# Hydrogen-passivated depth beneath an etched surface of Mg-doped GaN

## Problem

A thick layer of magnesium-doped GaN is etched in a CH₄/H₂/Cl₂ plasma. Hydrogen diffuses into the layer and passivates the Mg acceptors, while the etch removes passivated material from above. The etch speed, diffusivity and surface concentration in the table are assumed parameters of a model, so the results describe that model and are not measured properties of GaN.

| Quantity | Symbol | Value | Status |
|---|---|---|---|
| Acceptor density | $N_A$ | 2 × 10¹⁹ cm⁻³ | given |
| Etch depth | $d$ | 300 nm | given |
| Largest allowed passivated depth | $L^*$ | 10 nm | given |
| Etch speed | $v$ | 2 nm/s | assumed |
| Diffusivity of mobile hydrogen | $D$ | 10⁻¹² cm²/s | assumed |
| Mobile hydrogen concentration at the surface | $C_s$ | 10¹⁹ cm⁻³ | assumed |

The model rests on these premises:

- The surface is planar and recedes at constant speed. The layer is semi-infinite, uniformly doped and initially free of hydrogen.
- The plasma holds the concentration of **mobile** hydrogen at the surface at $C_s$. Hydrogen bound to acceptors is counted separately.
- Mobile hydrogen moves by Fick's law with constant $D$, without drift in an electric field and without forming molecules.
- Each acceptor is immobile and binds one hydrogen atom, instantly and irreversibly. A sharp front therefore separates a fully passivated layer from material that contains no hydrogen.

Find:

**(a)** the steady passivated depth $L$ beneath the receding surface;

**(b)** the hydrogen stored per unit area in the steady state;

**(c)** the mean time needed to build up this store, compared with the etch time;

**(d)** the final passivated depth if, after the etch, no hydrogen crosses the surface and the remaining mobile hydrogen goes on diffusing;

**(e)** the etch speed, or alternatively the surface concentration, that meets the limit $L^*$.

## Solution

### Equations in the frame of the surface

Let $z$ be the depth fixed in the crystal, measured from the original surface. At time $t$ the surface lies at $z=vt$, so the depth beneath it is $x=z-vt$. Let $X(t)$ be the depth of the front beneath the surface and $C(x,t)$ the concentration of mobile hydrogen.

Between surface and front every acceptor is already occupied, so no trapping occurs there and $C$ obeys the diffusion equation in the crystal frame. The time derivative at fixed $z$ equals the one at fixed $x$ minus $v\,\partial C/\partial x$. Hence

$$\frac{\partial C}{\partial t}=D\frac{\partial^2C}{\partial x^2}+v\frac{\partial C}{\partial x},\qquad 0<x<X. \tag{1}$$

The last term describes the crystal, with its dissolved hydrogen, moving toward the surface. The plasma and the instant trapping set the boundary values

$$C(0,t)=C_s,\qquad C(X,t)=0. \tag{2}$$

The front moves through the crystal at the speed $v+dX/dt$. Each acceptor that it passes takes one hydrogen atom from the diffusion flux, so

$$-D\left.\frac{\partial C}{\partial x}\right|_{x=X}=N_A\left(v+\frac{dX}{dt}\right). \tag{3}$$

### (a) Steady depth

In the steady state the time derivatives vanish and $X=L$. Equation (1) then says that $D\,dC/dx+vC$ is independent of $x$. At the front, (2) and (3) give this constant the value $-vN_A$, so

$$-D\frac{dC}{dx}=v\,(C+N_A). \tag{4}$$

At every depth in the layer, the inward diffusion flux balances the mobile and bound hydrogen that the crystal carries toward the surface. Define the length $\ell=D/v$ and the ratio $s=C_s/N_A$. Integrating (4) from $C(0)=C_s$ gives

$$C(x)+N_A=(C_s+N_A)\,e^{-x/\ell},\qquad 0\le x\le L. \tag{5}$$

The condition $C(L)=0$ requires $e^{L/\ell}=1+s$, that is

$$\boxed{L=\frac{D}{v}\ln\left(1+\frac{C_s}{N_A}\right)} \tag{6}$$

The total hydrogen concentration thus falls exponentially from $C_s+N_A$ at the surface to $N_A$ at the front, where it drops to zero.

With the diffusivity written as 100 nm²/s, the data give

$\ell$ = (100 nm²/s) / (2 nm/s) = 50 nm,

$s$ = (10¹⁹ cm⁻³) / (2 × 10¹⁹ cm⁻³) = 0.500,

$L=\ell\ln(1+s)$ = 50 nm × 0.405 = **20.3 nm**.

### (b) Stored hydrogen

The amount of mobile and bound hydrogen per unit area is

$$Q=\int_0^X (C+N_A)\,dx.$$

Inserting (5) and using $(C_s+N_A)e^{-L/\ell}=N_A$ gives the steady value

$$Q_\infty=\ell\,(C_s+N_A)\left(1-e^{-L/\ell}\right)=\ell\,C_s=\frac{DC_s}{v}, \tag{7}$$

which is independent of the doping. Numerically,

$Q_\infty$ = (5.00 × 10⁻⁶ cm) × (10¹⁹ cm⁻³) = **5.00 × 10¹³ cm⁻²**.

Of this, $N_AL$ = 4.05 × 10¹³ cm⁻² is bound to acceptors. The remaining 9.45 × 10¹² cm⁻², or 18.9 %, is mobile.

### (c) Build-up time

A time scale follows from the first moment of the hydrogen distribution,

$$M=\int_0^X x\,(C+N_A)\,dx.$$

Differentiate with Leibniz's rule, insert (1), and integrate by parts with the boundary values (2):

$$\frac{dM}{dt}=N_AX\frac{dX}{dt}+DX\left.\frac{\partial C}{\partial x}\right|_{X}+DC_s-v\int_0^X C\,dx.$$

By (3), the first two terms on the right add up to $-vN_AX$. Therefore

$$\frac{dM}{dt}=DC_s-vQ=v\,(Q_\infty-Q). \tag{8}$$

Define the mean build-up time $\tau$ as the time integral of the relative deficit $1-Q/Q_\infty$. For an etch that starts with $M=0$ and tends to the steady state, (8) gives

$$\tau=\int_0^\infty\left(1-\frac{Q}{Q_\infty}\right)dt=\frac{M_\infty}{vQ_\infty}.$$

The steady profile (5) has the moment

$$M_\infty=\ell^2(C_s+N_A)\left[1-\left(1+\frac{L}{\ell}\right)e^{-L/\ell}\right]=\ell^2\left[C_s-N_A\ln(1+s)\right],$$

so that

$$\tau=\frac{D}{v^2}\left[1-\frac{\ln(1+s)}{s}\right]. \tag{9}$$

With the data,

$\tau$ = 25 s × 0.189 = **4.73 s**.

The etch lasts $t_e=d/v$ = (300 nm) / (2 nm/s) = 150 s, which is 31.7 times $\tau$. Provided $Q$ rises monotonically, the deficit at time $t_e$, multiplied by $t_e$, cannot exceed the whole integral $\tau$. The store at the end of the etch is then within $\tau/t_e$ = 3.2 % of its steady value. Parts (d) and (e) take the steady state as the state at the end of the etch.

### (d) Depth after the etch

Once the plasma is off, the surface stands still. With no hydrogen crossing it, $Q$ is conserved, and the front advances until all the mobile hydrogen is bound. The final depth $L_f$ then satisfies $N_AL_f=Q_\infty$, so

$$L_f=\frac{D}{v}\,\frac{C_s}{N_A}=\ell s, \tag{10}$$

where $D$, $v$ and $C_s$ are the values during the etch. Since $\ln(1+s)<s$ for $s>0$, this depth exceeds $L$. Here

$L_f$ = 50 nm × 0.500 = **25 nm**,

so the front moves a further 4.7 nm. If part of the mobile hydrogen escapes through the surface instead, fewer acceptors are passivated and the front stops between $L$ and $L_f$.

When does the advance of the front after the etch matter? The plot shows $L$ from (6) and $L_f$ from (10) against $C_s$, with $D$ = 10⁻¹² cm²/s, $v$ = 2 nm/s and $N_A$ = 2 × 10¹⁹ cm⁻³ held fixed and the limit $L^*$ = 10 nm marked. For $C_s\ll N_A$ nearly all the stored hydrogen is already bound and the two depths almost coincide, but as $C_s$ approaches and exceeds $N_A$ they separate, because $L_f$ stays proportional to $C_s$ while $L$ grows only logarithmically.

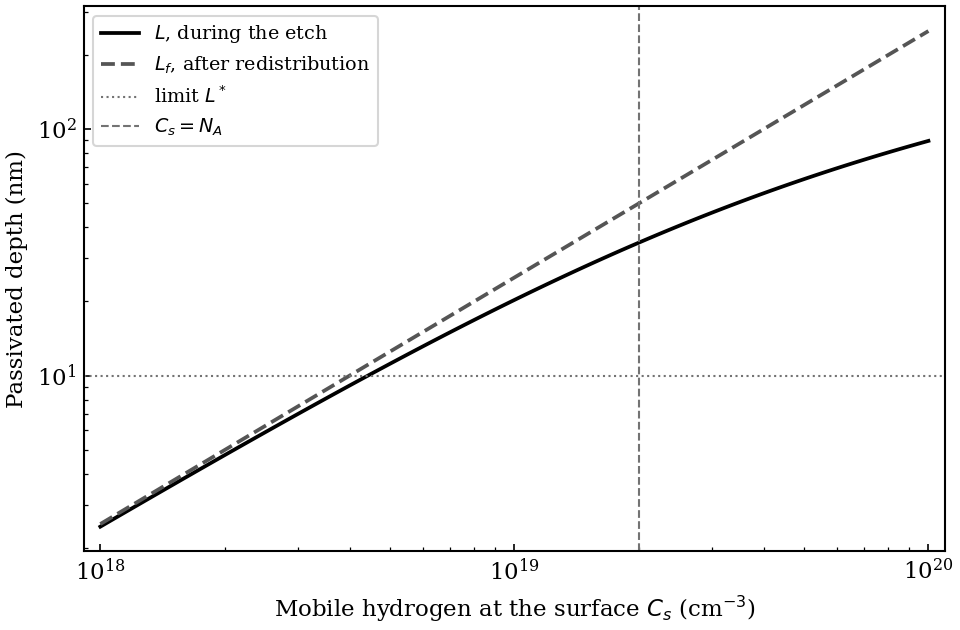

### (e) Meeting the limit

Both depths fall as $v$ rises and as $C_s$ falls. Solving (6) for one parameter with the others fixed, the requirement $L\le L^*$ becomes

$$v\ge\frac{D}{L^*}\ln(1+s)\qquad\text{or}\qquad C_s\le N_A\left(e^{vL^*/D}-1\right).$$

From (10), the stricter requirement $L_f\le L^*$ becomes

$$v\ge\frac{Ds}{L^*}\qquad\text{or}\qquad C_s\le N_A\frac{vL^*}{D}.$$

With $D/L^*$ = 10 nm/s and, at the original speed, $vL^*/D$ = 0.200, the thresholds are:

| Requirement | Lowest speed at the original $C_s$ | Highest $C_s$ at the original speed |
|---|---|---|
| $L\le L^*$, during the etch | 4.05 nm/s | 4.43 × 10¹⁸ cm⁻³ |
| $L_f\le L^*$, after redistribution | 5 nm/s | 4.00 × 10¹⁸ cm⁻³ |

The etch time does not appear in (6), so once the steady state holds, a longer etch does not thin the passivated layer. A slower etch thickens it: at fixed $D$ and $C_s$, halving the speed doubles the steady depth to 40.5 nm and, by (9), quadruples the build-up time to 18.9 s.